# Coherent states from the predictability sieve

A predictability sieve ranks pure initial states by how much entropy each acquires from its environment in a fixed time. The state that acquires least is the most predictable. Here the system is one centre-of-mass coordinate $x$ of a levitated silica nanosphere in residual N$_2$ gas, and the measure is the linear entropy

$$S=1-\operatorname{Tr}\rho^2 ,$$

which is zero for a pure state.

**Result.** Let the sphere have mass $m$ and trap frequency $\omega$, and let the gas add the term $-D[x,[x,\rho]]$ to its equation of motion. To first order in $D$, a pure state produces entropy at the period-averaged rate

$$\overline{\dot S}=2D\left[(\Delta x)^2+\frac{(\Delta p)^2}{m^2\omega^2}\right]\ \ge\ \frac{2D\hbar}{m\omega}.$$

Equality holds precisely for the coherent states, which have $(\Delta x)^2=\hbar/(2m\omega)$. The spreads $\Delta x$ and $\Delta p$ are those of the initial state.

## The model

A gas molecule that transfers momentum $q$ along $x$ turns $\rho(x,x')$ into $e^{iq(x-x')/\hbar}\rho(x,x')$. Let such kicks arrive at rate $R$, be equally likely in both directions, and satisfy $|q(x-x')|\ll\hbar$ wherever $\rho(x,x')$ matters. Expanding to second order and averaging, the linear term cancels:

$$\dot\rho(x,x')\big|_{\rm gas}=-\frac{R\langle q^2\rangle}{2\hbar^2}(x-x')^2\rho(x,x').$$

This is the position representation of $-D[x,[x,\rho]]$ with $D=R\langle q^2\rangle/(2\hbar^2)$. The model is therefore

$$\dot\rho=-\frac{i}{\hbar}[H,\rho]-D[x,[x,\rho]],\qquad H=\frac{p^2}{2m}+\frac{m\omega^2x^2}{2}.$$

To fix $D$, restore friction for a moment, with the convention that it contributes $-2\gamma\langle p\rangle$ to $d\langle p\rangle/dt$ and $-4\gamma\langle p^2\rangle$ to $d\langle p^2\rangle/dt$. The kicks contribute $R\langle q^2\rangle=2\hbar^2D$. In a stationary state these two balance. For $kT\gg\hbar\omega$, equipartition gives $\langle p^2\rangle=mkT$, so

$$D=\frac{2m\gamma kT}{\hbar^2}.$$

From here on, friction is left out of the dynamics. That is the weak-damping premise of the model.

> **Predict.** At a single instant, which pure states produce the least entropy: those narrow in position or those narrow in momentum? Will the same states win over a full period?

## Derivation 1: moments and the uncertainty relation

**Step 1: the instantaneous rate.** The Hamiltonian part leaves $\operatorname{Tr}\rho^2$ unchanged. The gas part gives

$$\dot S=-2\operatorname{Tr}(\rho\dot\rho)=2D\operatorname{Tr}\left(\rho[x,[x,\rho]]\right)=4D\left[\operatorname{Tr}(\rho^2x^2)-\operatorname{Tr}(\rho x\rho x)\right].$$

For $\rho=|\psi\rangle\langle\psi|$ the first trace is $\langle x^2\rangle$ and the second is $\langle x\rangle^2$. Hence

$$\dot S=4D(\Delta x)^2 .$$

This answers the first half of the prediction. At one instant, a state narrow in position does better, and the rate can be brought as close to zero as desired by narrowing it further.

**Step 2: one period.** Over one period $\tau=2\pi/\omega$, the state differs from its unitary evolution by terms of order $D$. These change $S(\tau)$ at order $D^2$. To first order, then, the unitary spread may be inserted into the rate.

> **Predict.** What happens to a position-narrow state after a quarter of a period?

Write $X=x-\langle x\rangle$ and $P=p-\langle p\rangle$ for the initial deviations. The oscillator's linear equations of motion give

$$X(t)=X\cos\omega t+\frac{P}{m\omega}\sin\omega t .$$

After a quarter period the position spread is the old momentum spread divided by $m\omega$. At a general time,

$$(\Delta x)^2_t=(\Delta x)^2\cos^2\omega t+\frac{(\Delta p)^2}{m^2\omega^2}\sin^2\omega t+\frac{\langle XP+PX\rangle}{2m\omega}\sin2\omega t .$$

Over a period, $\cos^2$ and $\sin^2$ each average to $1/2$, and $\sin 2\omega t$ averages to zero. Multiplication by $4D$ gives

$$\overline{\dot S}=2D\left[(\Delta x)^2+\frac{(\Delta p)^2}{m^2\omega^2}\right].$$

**Step 3: the minimum.** Two inequalities apply in sequence:

$$(\Delta x)^2+\frac{(\Delta p)^2}{m^2\omega^2}\ \ge\ \frac{2\,\Delta x\,\Delta p}{m\omega}\ \ge\ \frac{\hbar}{m\omega}.$$

The first is $(\Delta x-\Delta p/m\omega)^2\ge0$. The second is the uncertainty relation $\Delta x\,\Delta p\ge\hbar/2$.

> **Predict.** Each inequality imposes a condition when it becomes an equality. What wave function satisfies both?

Equality in the uncertainty relation requires $P\psi=i\kappa X\psi$ with real $\kappa$. With $\bar x=\langle x\rangle$ and $\bar p=\langle p\rangle$, this is the differential equation

$$-i\hbar\psi'-\bar p\,\psi=i\kappa(x-\bar x)\psi ,$$

whose solution is

$$\psi(x)\propto\exp\left[-\frac{\kappa(x-\bar x)^2}{2\hbar}+\frac{i\bar p x}{\hbar}\right].$$

Normalisation requires $\kappa>0$. The condition $P\psi=i\kappa X\psi$ also gives $\Delta p=\kappa\Delta x$, while equality in the first inequality demands $\Delta p=m\omega\Delta x$. Therefore $\kappa=m\omega$ and $(\Delta x)^2=\hbar/(2m\omega)$. These Gaussians, with any $\bar x$ and $\bar p$, are the coherent states. The first derivation is complete.

## Derivation 2: random displacements and ladder operators

This route uses neither the entropy rate nor the uncertainty relation. It replaces the gas by a classical random force and compares the states that different force histories produce.

**Step 1: a force that reproduces the model.** Add $-f(t)x$ to $H$, where $f$ is Gaussian white noise with

$$\mathbb E[f(t)]=0,\qquad \mathbb E[f(t)f(t')]=2D\hbar^2\delta(t-t').$$

In a short time $dt$ the impulse has variance $2D\hbar^2dt$. Averaging its phase factor multiplies $\rho(x,x')$ by $e^{-D(x-x')^2dt}$. The averaged state thus obeys the model equation.

**Step 2: each history is a displacement.** Let $x_0=\sqrt{\hbar/(2m\omega)}$ and let $a=(x/x_0+2ix_0p/\hbar)/2$, so that $[a,a^\dagger]=1$. In the interaction picture the position is $x_0(ae^{-i\omega t}+a^\dagger e^{i\omega t})$. Its commutators at different times are numbers, so time ordering contributes only a phase. One period of force acts as

$$W(\alpha)=e^{\alpha a^\dagger-\alpha^*a},\qquad \alpha=\frac{ix_0}{\hbar}\int_0^\tau f(t)e^{i\omega t}dt .$$

> **Predict.** The force pushes along one direction in phase space, that of momentum. Is the accumulated displacement $\alpha$ also concentrated along one direction?

The noise correlation gives

$$\mathbb E|\alpha|^2=2Dx_0^2\tau,\qquad \mathbb E\,\alpha^2=-2Dx_0^2\int_0^\tau e^{2i\omega t}dt=0 .$$

The second equation says that $\alpha$ has no preferred direction. Rotation in phase space has spread the kicks evenly.

**Step 3: purity as an overlap.** The averaged state is $\rho=\mathbb E\left[W(\alpha)|\psi\rangle\langle\psi|W^\dagger(\alpha)\right]$. Its purity involves two independent histories, $\alpha$ and $\beta$:

$$\operatorname{Tr}\rho^2=\mathbb E\left|\langle\psi|W^\dagger(\alpha)W(\beta)|\psi\rangle\right|^2=\mathbb E\left|\langle\psi|W(\delta)|\psi\rangle\right|^2,\qquad \delta=\beta-\alpha .$$

The second form holds because displacements combine up to a phase. The difference $\delta$ is Gaussian with $\mathbb E\,\delta^2=0$ and

$$s\equiv\mathbb E|\delta|^2=4Dx_0^2\tau .$$

**Step 4: small displacements.** Write $W(\delta)=e^{iK}$ with Hermitian $K$. The product $\langle e^{iK}\rangle\langle e^{-iK}\rangle$ is even in $K$, so

$$|\langle e^{iK}\rangle|^2=1-(\Delta K)^2+O(|\delta|^4).$$

With $b=a-\langle a\rangle$, the deviation of $iK$ from its mean is $\delta b^\dagger-\delta^*b$. Hence

$$(\Delta K)^2=|\delta|^2\langle b^\dagger b+bb^\dagger\rangle-\delta^2\langle b^{\dagger2}\rangle-\delta^{*2}\langle b^2\rangle .$$

The last two terms average to zero, and $bb^\dagger=b^\dagger b+1$. Therefore

$$S(\tau)=s\left(2\langle b^\dagger b\rangle+1\right)+O(s^2).$$

> **Predict.** What is the smallest possible value of $\langle b^\dagger b\rangle$, and which states reach it?

**Step 5: the minimum.** Since $\langle b^\dagger b\rangle=\|b\psi\|^2\ge0$, the minimum is zero. It is reached if and only if $b\psi=0$, that is,

$$a|\psi\rangle=\langle a\rangle|\psi\rangle .$$

This is the defining equation of a coherent state. Dividing $S(\tau)$ by $\tau$ gives the minimal mean rate $4Dx_0^2=2D\hbar/(m\omega)$.

To recover the full formula, insert the definition of $a$:

$$x_0^2\left(2b^\dagger b+1\right)=\frac12\left[X^2+\frac{P^2}{m^2\omega^2}\right].$$

Multiplication by $4D$ and averaging in $\psi$ reproduces the rate in the result. The second derivation is complete.

**A finite-time consequence.** For a coherent state, $|\langle W(\delta)\rangle|^2=e^{-|\delta|^2}$ without expansion. Averaging over the Gaussian $\delta$ gives

$$S=1-\int_0^\infty\frac{2r}{s}\,e^{-r^2/s}\,e^{-r^2}\,dr=\frac{s}{1+s}.$$

After $N$ whole periods the same formula holds with $s=4Dx_0^2N\tau$.

## Numbers for a model sphere

Take the gas at 300 K, with molecules of mass 28 amu. The sphere is a model with assumed mass 10⁻¹⁶ kg, assumed trap frequency $\omega/2\pi=$ 2 × 10⁵ s$^{-1}$ and assumed damping parameter $\gamma=$ 10⁻⁶ s$^{-1}$. The results below belong to this model.

| Quantity | Value |
|---|---|
| Coherent-state spread $x_0$ | 6.48 × 10⁻⁴ nm |
| Diffusion coefficient $D$ | 7.45 × 10²⁵ m$^{-2}$ s$^{-1}$ |
| Minimal mean entropy rate | 125 s$^{-1}$ |
| First-order entropy in one period | 6.25 × 10⁻⁴ |

Two premises can be checked. The ratio $\hbar\omega/kT$ is 3.20 × 10⁻⁸, as equipartition requires. With $\sqrt{m_gkT}$ as the momentum scale of a molecule of mass $m_g$, the kick parameter $x_0\sqrt{m_gkT}/\hbar$ is 0.0852, which is below one tenth.

Substituting $D$ into the minimal rate gives $4\gamma kT/(\hbar\omega)$. The mass cancels from the rate, although it remains in $x_0$.

> **Predict.** Squeeze the initial position variance by a factor of 4, keeping $\Delta x\,\Delta p=\hbar/2$. Does the period-averaged entropy rate fall?

The initial rate falls by that factor, but the momentum variance grows by the same factor. For a squeezing factor $z$, the mean rate relative to a coherent state is $(z+1/z)/2$, here 2.125. The squeezed state loses over the period.

Which squeezing factor produces the least entropy over a whole period? The plot shows the initial and the period-averaged rate against $z$, each divided by the coherent-state rate, with $m$, $\omega$, $D$ and $\Delta x\,\Delta p=\hbar/2$ held fixed. The initial rate keeps falling as $z$ grows, whereas the mean rate is lowest at $z=1$, the coherent state, and takes equal values at $z$ and $1/z$.

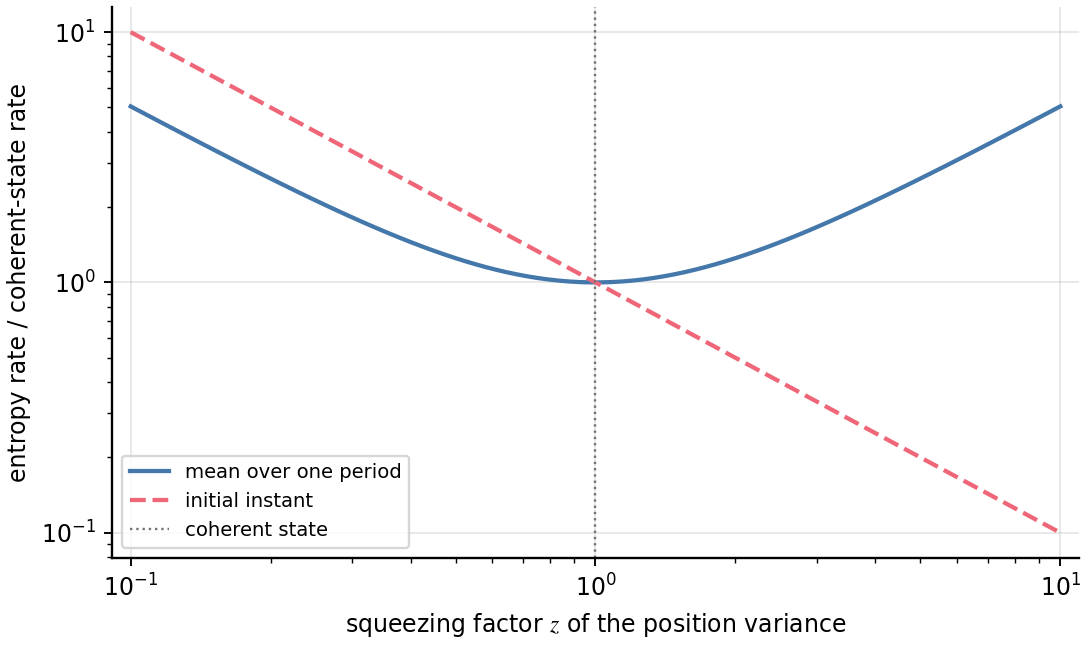

For a longer run of 1000 periods, a coherent state has $s=$ 0.625, and the finite-time formula gives $S=$ 0.385.

## What each route assumes

**Both routes** assume a harmonic trap, small symmetric kicks without memory, no friction in the dynamics, and a pure initial state with finite fourth moments of $x$ and $p$. Both compare states over a whole period and establish the minimum to first order in $D$.

**Derivation 1** assumes the master equation directly. It needs the oscillator's equations of motion for the second moments, then the uncertainty relation and its equality condition. The random force never enters.

**Derivation 2** assumes a Gaussian white force whose average reproduces the master equation. It needs the composition rule for displacements and the positivity of $\|b\psi\|^2$. In return, it supplies the entropy of a coherent state after any whole number of periods.

The selected position variance $\hbar/(2m\omega)$ contains neither $D$ nor $T$: within these premises, the gas affects how fast entropy grows, through $D$, but not which states win. The sieve ranks initial states. No step in either derivation selects a single measurement outcome.